# The Barkas $Z^3$ term in the stopping power of jellium

## Premises and conventions

I use Gaussian units. An electron has charge $-e$ and mass $m$, the gas has density $n$, and the projectile has charge $Ze$ and speed $v$. The stopping power $S$ is the energy handed to the electrons per unit path length, counted positive for a loss. I define the stopping number $L$ and its expansion in the charge by

$$S=\frac{4\pi nZ^2e^4}{mv^2}\,L,\qquad L=L_0+ZL_1+O(Z^2).\tag{1}$$

The coefficient $L_1$ gives the lowest term of $S$ that is odd in $Z$, the Barkas term. I derive it from five premises.

1. The projectile moves on a straight line at constant nonrelativistic speed and acts through its Coulomb force.
2. Each electron is a classical particle, at rest before the collision and bound to its initial position by an isotropic force $-m\omega^2\boldsymbol\xi$, where $\boldsymbol\xi$ is its displacement. The energies given to different electrons add.
3. The displacement is small compared with the distance to the projectile, so that the force can be expanded in powers of $\boldsymbol\xi$.
4. Impact parameters below a cutoff $b_{\min}$ are left out. The cutoff is an input and does not depend on $Z$.
5. The cutoff satisfies $\omega b_{\min}\ll v$. By logarithmic accuracy I mean that I keep $\ln(v/\omega b_{\min})$ and drop terms that stay bounded as this logarithm grows.

To fix $\omega$ for jellium I take the linear response of a gas of electrons at rest on a rigid positive background. A displacement field $\boldsymbol\xi(\mathbf r,t)$ changes the density by $-n\nabla\cdot\boldsymbol\xi$, so Gauss's law for the induced field reads $\nabla\cdot\mathbf E=4\pi ne\,\nabla\cdot\boldsymbol\xi$. The Coulomb force of the projectile has no curl, so the displacement it drives is longitudinal and $\mathbf E=4\pi ne\,\boldsymbol\xi$. The force $-e\mathbf E$ on an electron then has the form of premise 2, with the plasma frequency

$$\omega^2=\frac{4\pi ne^2}{m}.\tag{2}$$

Premise 2 keeps this linear restoring force at second order in $Z$ as well. That defines an oscillator model of the gas, and all results below are results of this model.

My Fourier convention is $\tilde f(k)=\int f(s)\,e^{iks}\,ds$, so that $d/ds$ becomes $-ik$. Integrals without limits run over the whole real line, with the two ends sent to infinity symmetrically, and $\mathrm P$ marks a principal value.

## The force to second order in the charge

I put the rest position of one electron at the origin and the projectile at $\mathbf R(t)=(b,vt)$ in the $xz$ plane, where $b$ is the impact parameter. The force lies in this plane, so the electron stays in it and two components suffice. The equation of motion is

$$m\ddot{\boldsymbol\xi}+m\omega^2\boldsymbol\xi=Ze^2\,\frac{\mathbf R-\boldsymbol\xi}{|\mathbf R-\boldsymbol\xi|^3},$$

and the force is attractive for $Z>0$. I measure lengths in units of $b$ and time in units of $b/v$:

$$s=\frac{vt}{b},\qquad \mathbf Y=\frac{\boldsymbol\xi}{b},\qquad u=\frac{\omega b}{v},\qquad \eta=\frac{Ze^2}{mv^2b}.$$

With $\boldsymbol\rho=(1,s)$ and a prime for $d/ds$, the equation becomes

$$\mathbf Y''+u^2\mathbf Y=\mathbf W,\qquad \mathbf W=\eta\,\frac{\boldsymbol\rho-\mathbf Y}{|\boldsymbol\rho-\mathbf Y|^3}.\tag{3}$$

The charge enters through $\eta$ alone, so the expansion in $Z$ is an expansion in $\eta$.

To expand the force I introduce $\varphi=(\beta^2+s^2)^{-1/2}$ and $\nabla=(\partial_\beta,\partial_s)$, and set $\beta=1$ after differentiating. The scaled force is $-\eta\nabla\varphi$ taken at $\boldsymbol\rho-\mathbf Y$. By premise 3 and Taylor's theorem,

$$\mathbf W=\eta\left[\mathbf f+\mathsf g\,\mathbf Y+O(Y^2)\right],\qquad f_i=-\partial_i\varphi,\qquad g_{ij}=\partial_i\partial_j\varphi .$$

Written out, the force at the rest position and its gradient are

$$\mathbf f=\frac{(1,\ s)}{(1+s^2)^{3/2}},\qquad \mathsf g=\frac{1}{(1+s^2)^{5/2}}\begin{pmatrix}2-s^2&3s\\3s&2s^2-1\end{pmatrix}.$$

At first order $\mathbf Y=\eta\,\mathbf y$, with $\mathbf y''+u^2\mathbf y=\mathbf f$. The solution that starts from rest is

$$\mathbf y(s)=\frac1u\int_{-\infty}^{s}\sin\!\big[u(s-s')\big]\,\mathbf f(s')\,ds'.\tag{4}$$

Putting this displacement back into the force gives

$$\mathbf W=\eta\,\mathbf f+\eta^2\,\mathbf h+O(\eta^3),\qquad \mathbf h=\mathsf g\,\mathbf y.\tag{5}$$

The term $\eta^2\mathbf h$ is the change in the force caused by the electron's having already moved. It keeps its sign when $Z$ is reversed, whereas $\eta\mathbf f$ changes sign.

## The energy transfer

I form the complex vector $\mathbf a=\mathbf Y'-iu\mathbf Y$. By (3) it obeys $\mathbf a'+iu\mathbf a=\mathbf W$, which is the same as $(e^{ius}\mathbf a)'=e^{ius}\mathbf W$. Since $\mathbf a$ vanishes before the collision, $e^{ius}\mathbf a$ tends to $\tilde{\mathbf W}(u)$ after it. The energy of the oscillator is $\tfrac12mv^2(|\mathbf Y'|^2+u^2|\mathbf Y|^2)=\tfrac12mv^2|\mathbf a|^2$, so the energy left in it is

$$\Delta E=\tfrac12mv^2\,|\tilde{\mathbf W}(u)|^2 .$$

Inserting (5) and expanding the square, I get

$$\Delta E=mv^2\left[\tfrac12\eta^2\,|\tilde{\mathbf f}(u)|^2+\eta^3\,T(u)+O(\eta^4)\right],\qquad T(u)=\operatorname{Re}\left[\tilde{\mathbf f}(u)^*\cdot\tilde{\mathbf h}(u)\right].\tag{6}$$

The $Z^3$ term is thus the interference of the first-order and second-order forces. The third-order force first contributes at order $\eta^4$, so (5) contains all that I need.

All the transforms follow from the standard integral $\tilde\varphi(k)=2K_0(\beta|k|)$, where $K_\nu$ is the modified Bessel function of the second kind. I define an even function $A$ and an odd function $B$,

$$A_k=|k|K_1(|k|),\qquad B_k=kK_0(|k|),$$

with $A_0=1$ and $B_0=0$. The relations $K_0'(x)=-K_1(x)$ and $[xK_1(x)]'=-xK_0(x)$ give $dA_k/dk=-B_k$ and $K_0''(x)=K_0(x)+K_1(x)/x$. Differentiating $\tilde\varphi$ with respect to $\beta$, and replacing $\partial_s$ by $-ik$, I find

$$\tilde{\mathbf f}(k)=2\begin{pmatrix}A_k\\ iB_k\end{pmatrix},\qquad \tilde{\mathsf g}(k)=2\begin{pmatrix}A_k+kB_k& ikA_k\\ ikA_k&-kB_k\end{pmatrix}.\tag{7}$$

In particular $|\tilde{\mathbf f}(u)|^2=4(A_u^2+B_u^2)$.

## The sum over impact parameters

Per unit path length the projectile passes $2\pi nb\,db$ electrons with impact parameters between $b$ and $b+db$. By premises 2 and 4,

$$S=2\pi n\int_{b_{\min}}^\infty\Delta E\;b\,db .$$

I change the variable to $u$, using $b\,db=(v/\omega)^2u\,du$ and $\eta=Ze^2\omega/(mv^3u)$, and write $u_m=\omega b_{\min}/v$. The $\eta^2$ term of (6) then reproduces the prefactor of (1), and comparison of the powers of $Z$ gives

$$L_0=\int_{u_m}^\infty\frac{A_u^2+B_u^2}{u}\,du,\qquad L_1=\frac{e^2\omega}{2mv^3}\int_{u_m}^\infty\frac{T(u)}{u^2}\,du.\tag{8}$$

The first integrand is $u(K_0^2+K_1^2)$. By the two Bessel relations above it equals $-d(uK_0K_1)/du$, so

$$L_0=u_mK_0(u_m)K_1(u_m)\simeq\ln\frac{2}{u_m}-\gamma\qquad(u_m\ll1),\tag{9}$$

where $\gamma$ is Euler's constant. To logarithmic accuracy $L_0=\ln(v/\omega b_{\min})$. For $L_1$, equation (8) shows that a logarithm will come from a term in $T(u)$ that is linear in $u$ at small $u$.

## Reducing $T$ to a single integral

Equation (4) is a convolution with the retarded Green function of the oscillator. Its transform is

$$\tilde{\mathbf y}(k)=\frac{\tilde{\mathbf f}(k)}{u^2-(k+i0)^2}=\left[\mathrm P\frac{1}{u^2-k^2}+i\pi\,\operatorname{sgn}(k)\,\delta(u^2-k^2)\right]\tilde{\mathbf f}(k).$$

The product $\mathbf h=\mathsf g\,\mathbf y$ becomes a convolution in $k$. With the abbreviation $q=u-k$,

$$\tilde{\mathbf h}(u)=\int\frac{dk}{2\pi}\;\tilde{\mathsf g}(q)\,\tilde{\mathbf y}(k).$$

Multiplying out the matrices in (7), I obtain $\tilde{\mathbf f}(u)^*\cdot\tilde{\mathsf g}(q)\,\tilde{\mathbf f}(k)=8N(u,k)$, where

$$N(u,k)=A_u\big[(A_q+qB_q)A_k-qA_qB_k\big]+qB_u\big[A_qA_k-B_qB_k\big].\tag{10}$$

This kernel is real. The delta functions therefore contribute an imaginary amount, which the real part in (6) removes, and what remains is

$$T(u)=\frac4\pi\,\mathrm P\!\int\frac{N(u,k)}{u^2-k^2}\,dk.\tag{11}$$

Each term of $N$ contains $A_u$ or $B_u$, and both fall exponentially at large $u$. The other factors are bounded, fall exponentially with $|k|$ and have bounded slopes at the poles. Hence $T(u)$ falls exponentially, and the integral for $L_1$ converges at its upper end.

## The limit of small $u$

### Two subtractions that integrate to zero

The first subtraction rests on

$$\mathrm P\!\int\frac{dk}{u^2-k^2}=0.\tag{12}$$

This holds because the antiderivative $(2u)^{-1}\ln|(u+k)/(u-k)|$ vanishes at both ends, and its singularities cancel between the two sides of each pole. I may therefore replace $N$ by $N-1$ in (11).

For the second I set $u=0$ in (10), so that $q=-k$ and $N(0,k)=A_k^2+2kA_kB_k$. With $dA_k/dk=-B_k$ this gives

$$\frac{N(0,k)-1}{k^2}=-\frac{d}{dk}\,\frac{A_k^2-1}{k}.$$

The function $(A_k^2-1)/k$ vanishes at infinity. It is continuous at the origin, where it goes to zero as $k\ln|k|$ by the series (14) below. The left side therefore integrates to zero, and I may add it to the integrand of (11):

$$T(u)=\frac4\pi\,\mathrm P\!\int D(u,k)\,dk,\qquad D(u,k)=\frac{N(u,k)-1}{u^2-k^2}+\frac{N(0,k)-1}{k^2}.\tag{13}$$

At fixed $k\ne0$ the new integrand $D$ vanishes as $u\to0$. I split the range at $|k|=k_c$, with $u\ll k_c\ll1$, and treat the two parts separately.

### The outer part

For $|k|>k_c$ I expand $D$ in the small quantities $u$ and $B_u=O(u\ln u)$, with $A_u=1+O(u^2\ln u)$. Since $A$ is even and $B$ is odd, (10) gives $N(-u,-k)=N(u,k)$. The terms of first order in $u$ or $B_u$ are therefore odd in $k$ and cancel between the two half-lines. The remaining terms are bounded by a constant times $u^2|\ln u|/k^2$. The outer part of the integral is thus $O(u^2|\ln u|/k_c)$.

### The inner part

For $|k|<k_c$ all three arguments $u$, $k$ and $q$ are small. With $\ell_k=\ln(|k|/2)+\gamma$, the series of the Bessel functions give

$$A_k=1+\tfrac12k^2\left(\ell_k-\tfrac12\right)+O(k^4\ell_k),\qquad B_k=-k\,\ell_k+O(k^3\ell_k).\tag{14}$$

I collect the terms of second degree in (10). The product $A_uA_qA_k$ supplies the three quadratic corrections from (14). The terms $qA_uB_qA_k$, $-qA_uA_qB_k$ and $qB_uA_qA_k$ supply $-q^2\ell_q$, $qk\,\ell_k$ and $-qu\,\ell_u$ respectively. The term $qB_uB_qB_k$ is of fourth degree. Using $q=u-k$ in the coefficients of $\ell_u$ and $\ell_k$, I have

$$N-1\simeq\left(uk-\tfrac12u^2\right)\ell_u+\left(uk-\tfrac12k^2\right)\ell_k-\tfrac12q^2\ell_q-\tfrac14\left(u^2+k^2+q^2\right).$$

At $u=0$ this reduces to $[N(0,k)-1]/k^2\simeq-\ell_k-\tfrac12$.

Now I put $k=u\kappa$, so that $\ell_k=\ell_u+\ln|\kappa|$ and $\ell_q=\ell_u+\ln|1-\kappa|$. Inserting both expansions in (13) and dividing out the polynomials gives

$$D\simeq j(\kappa)+\frac{\left(3\ell_u+\tfrac12\right)\kappa-2\ell_u-1}{1-\kappa^2},\tag{15}$$

$$j(\kappa)=\frac12\ln\left|\frac{1-\kappa}{\kappa}\right|+\frac{\left(\kappa-\tfrac12\right)\ln|\kappa|}{1-\kappa^2}-\frac{\ln|1-\kappa|}{1+\kappa}.\tag{16}$$

The terms dropped from $N$ are of fourth degree and carry at most three logarithms. After division by $u^2-k^2$ and integration over $|k|<k_c$ they contribute $O(k_c^3|\ln u|^3)$.

The inner range is $|\kappa|<k_c/u$. The even part of (15) falls as $\kappa^{-2}$ times a logarithm, so extending the range to the whole line changes the integral over $k$ by $O(u^2|\ln u|/k_c)$, the same order as the outer part. With the choice $k_c=\sqrt u$, all three errors are $O(u^{3/2}|\ln u|^3)$.

On the whole line the second term of (15) integrates to zero: its odd part does so by symmetry and its even part by (12). This removes every $\ln u$ from the leading term. Since $dk=u\,d\kappa$,

$$T(u)=\frac{4u}{\pi}\,J+O\!\left(u^{3/2}|\ln u|^3\right),\qquad J=\mathrm P\!\int j(\kappa)\,d\kappa .$$

### The number $J$

I need one definite integral. The substitution $x\to1/x$ maps the range above 1 onto the range below it, and the geometric series then gives

$$\int_0^\infty\frac{\ln x}{1-x^2}\,dx=2\int_0^1\frac{\ln x}{1-x^2}\,dx=-2\sum_{p=0}^\infty\frac{1}{(2p+1)^2}=-\frac{\pi^2}{4}.\tag{17}$$

I take the three terms of (16) in turn.

- The first is half the difference between $\ln|\kappa|$ shifted by one unit and $\ln|\kappa|$ itself. Its integral between $-X$ and $X$ is of order $1/X$ and vanishes in the limit.
- In the second, the part with $\kappa\ln|\kappa|$ is odd and drops out. The even part is $-\tfrac12\ln|\kappa|/(1-\kappa^2)$, whose integral over the whole line is $\pi^2/4$ by (17).
- In the third I substitute $\kappa=1-2x$, which gives $-\mathrm P\!\int(\ln2+\ln|x|)\,dx/(1-x)$. The finite shift of the limits has no effect as they go to infinity, because the integrand tends to zero there. The constant $\ln2$ integrates to zero. Folding negative $x$ onto positive $x$ turns the rest into $-2\int_0^\infty\ln x\,dx/(1-x^2)=\pi^2/2$.

The sum is $J=3\pi^2/4$, and therefore

$$T(u)=3\pi u+O\!\left(u^{3/2}|\ln u|^3\right).\tag{18}$$

At fixed $b$ and $v$, the $Z^3$ energy transfer thus vanishes as $\omega\to0$. In this model it is an effect of the restoring force.

## The Barkas term

I separate the linear term (18) in the integral of (8):

$$\int_{u_m}^\infty\frac{T}{u^2}\,du=3\pi\ln\frac1{u_m}+\int_{u_m}^1\frac{T-3\pi u}{u^2}\,du+\int_1^\infty\frac{T}{u^2}\,du .$$

The first integral on the right has a finite limit as $u_m\to0$, because its integrand is bounded by a constant times $u^{-1/2}|\ln u|^3$ near zero. The second converges by the exponential decay of $T$. Together they tend to a pure number, which I call $3\pi C$ and which is dropped at logarithmic accuracy. Under premises 1 to 5 the result is

$$\boxed{\,L_1=\frac{3\pi}{2}\,\frac{e^2\omega}{mv^3}\,\ln\frac{v}{\omega b_{\min}}\,}\tag{19}$$

By (1), the corresponding part of the stopping power is

$$S^{(3)}=\frac{6\pi^2nZ^3e^6\omega}{m^2v^5}\,\ln\frac{v}{\omega b_{\min}}.\tag{20}$$

Apart from the logarithm it scales as $Z^3/v^5$, and by (2) as $n^{3/2}$. Since $L_1$ is positive, a positive projectile loses more energy than a negative one of the same speed and the same magnitude of charge. Through fourth order in $Z$ the difference is $2|S^{(3)}|$, because the even orders cancel in it.

I write $S^{(2)}$ for the $Z^2$ part of the stopping power. If the same cutoff is used in both terms, the logarithms of (9) and (19) cancel in the ratio, and to logarithmic accuracy

$$\frac{S^{(3)}}{S^{(2)}}=\frac{ZL_1}{L_0}=\frac{3\pi}{2}\,\frac{Ze^2\omega}{mv^3}.\tag{21}$$

## Two choices of the cutoff

Premise 4 leaves $b_{\min}$ open, and I compare two choices. The first is the root-mean-square displacement along one axis in the quantum ground state of the oscillator. The second, Lindhard's cutoff, is $\hbar$ divided by $2mv$, the largest momentum that a heavy projectile can give to a free electron at rest:

$$b_{\rm osc}=\sqrt{\frac{\hbar}{2m\omega}},\qquad b_{\rm L}=\frac{\hbar}{2mv}.$$

They satisfy $b_{\rm osc}^2=b_{\rm L}\,(v/\omega)$. The length $b_{\rm osc}$ is therefore the geometric mean of $b_{\rm L}$ and $v/\omega$, and it cuts the logarithmic range between them in half:

$$\ln\frac{v}{\omega b_{\rm L}}=\ln\frac{2mv^2}{\hbar\omega}=2\ln\frac{v}{\omega b_{\rm osc}}.$$

Inserting each in (19), I find

$$L_1(b_{\rm osc})=\frac{3\pi}{4}\,\frac{e^2\omega}{mv^3}\ln\frac{2mv^2}{\hbar\omega},\qquad L_1(b_{\rm L})=\frac{3\pi}{2}\,\frac{e^2\omega}{mv^3}\ln\frac{2mv^2}{\hbar\omega}.\tag{22}$$

Lindhard's cutoff doubles the Barkas term at logarithmic accuracy. For either choice premise 5 requires $2mv^2\gg\hbar\omega$. The choice $b_{\rm L}$ also extends premises 2 and 3 down to that length. The expansion parameter there is $\eta=2Ze^2/\hbar v$, so a small $\eta$ requires $2|Z|e^2\ll\hbar v$.

## Numerical illustration

I take a gas with density parameter $r_s$ = 2, defined by $n=3/[4\pi(r_sa_0)^3]$ with $a_0$ the Bohr radius. The projectile has $|Z|$ = 1 and a speed of 5 atomic units, the unit being $e^2/\hbar$.

The density is 0.0298 $a_0^{-3}$. Equation (2) gives $\hbar\omega$ = 0.612 hartree, or 16.7 eV. The length $v/\omega$ is 8.16 $a_0$, and $2mv^2/\hbar\omega$ = 81.6. The factor $e^2\omega/mv^3$ in (19) is 0.00490, and the prefactor of $L$ in (1) is 7.71 eV/nm.

The table gives the model's values for the positive projectile. Both $L_0$ and $L_1$ are leading logarithms, without the constant $\ln2-\gamma$ of (9) and without $C$. Each column counts the impact parameters above its own cutoff.

| Quantity | Cutoff $b_{\rm osc}$ | Cutoff $b_{\rm L}$ |
|---|---|---|
| $b_{\min}/a_0$ | 0.904 | 0.100 |
| $u_m=\omega b_{\min}/v$ | 0.111 | 0.0122 |
| $\eta$ at $b_{\min}$ | 0.0443 | 0.400 |
| $L_0=\ln(1/u_m)$ | 2.20 | 4.40 |
| $L_1$ | 0.0508 | 0.102 |
| $S^{(2)}$ in eV/nm | 17.0 | 34.0 |
| $S^{(3)}$ in eV/nm | 0.392 | 0.784 |

Lindhard's cutoff has the smaller $u_m$, the small quantity of premise 5, and the larger $\eta$, the expansion parameter of (5). In both columns the $Z^3$ term is 2.31 percent of the $Z^2$ term, in agreement with (21). With Lindhard's cutoff the two terms add up to 34.7 eV/nm for the positive projectile and 33.2 eV/nm for the negative one. The difference between the two charges is 1.57 eV/nm with $b_{\rm L}$ and half of that, 0.784 eV/nm, with $b_{\rm osc}$.

The Barkas term $S^{(3)}$ falls much faster with speed than $S^{(2)}$, as $v^{-5}$ against $v^{-2}$ apart from their common logarithm. I plot both at logarithmic accuracy for $r_s$ = 2 and $Z$ = 1; at every speed Lindhard's cutoff doubles each term and leaves their ratio unchanged. The Barkas term matters most at the slow end, where $\eta$ at the cutoff is largest and the expansion is least reliable, especially with $b_{\rm L}$.

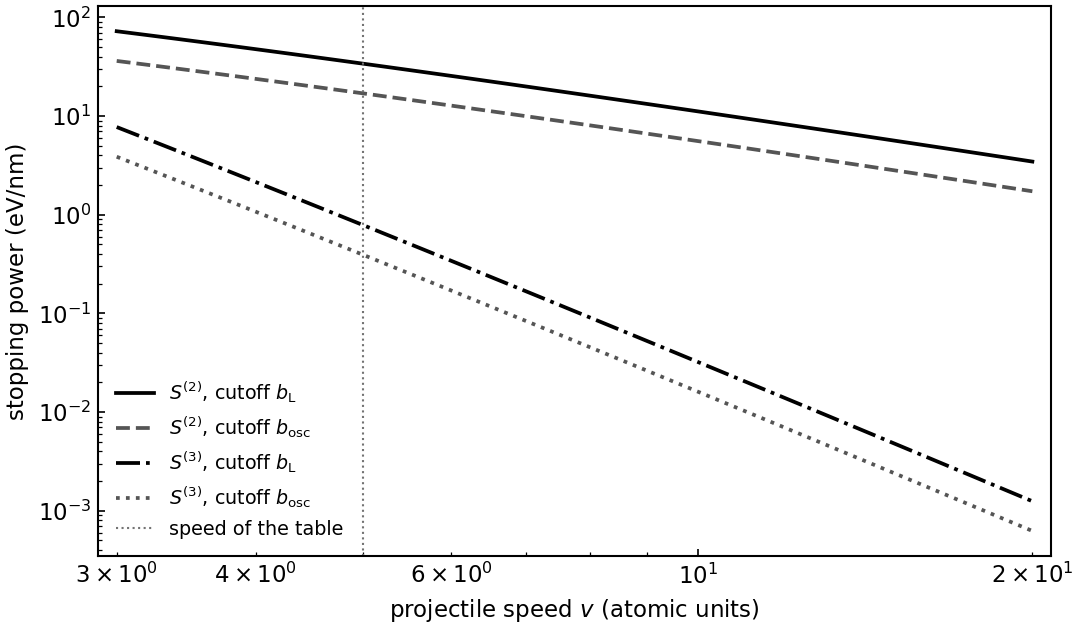

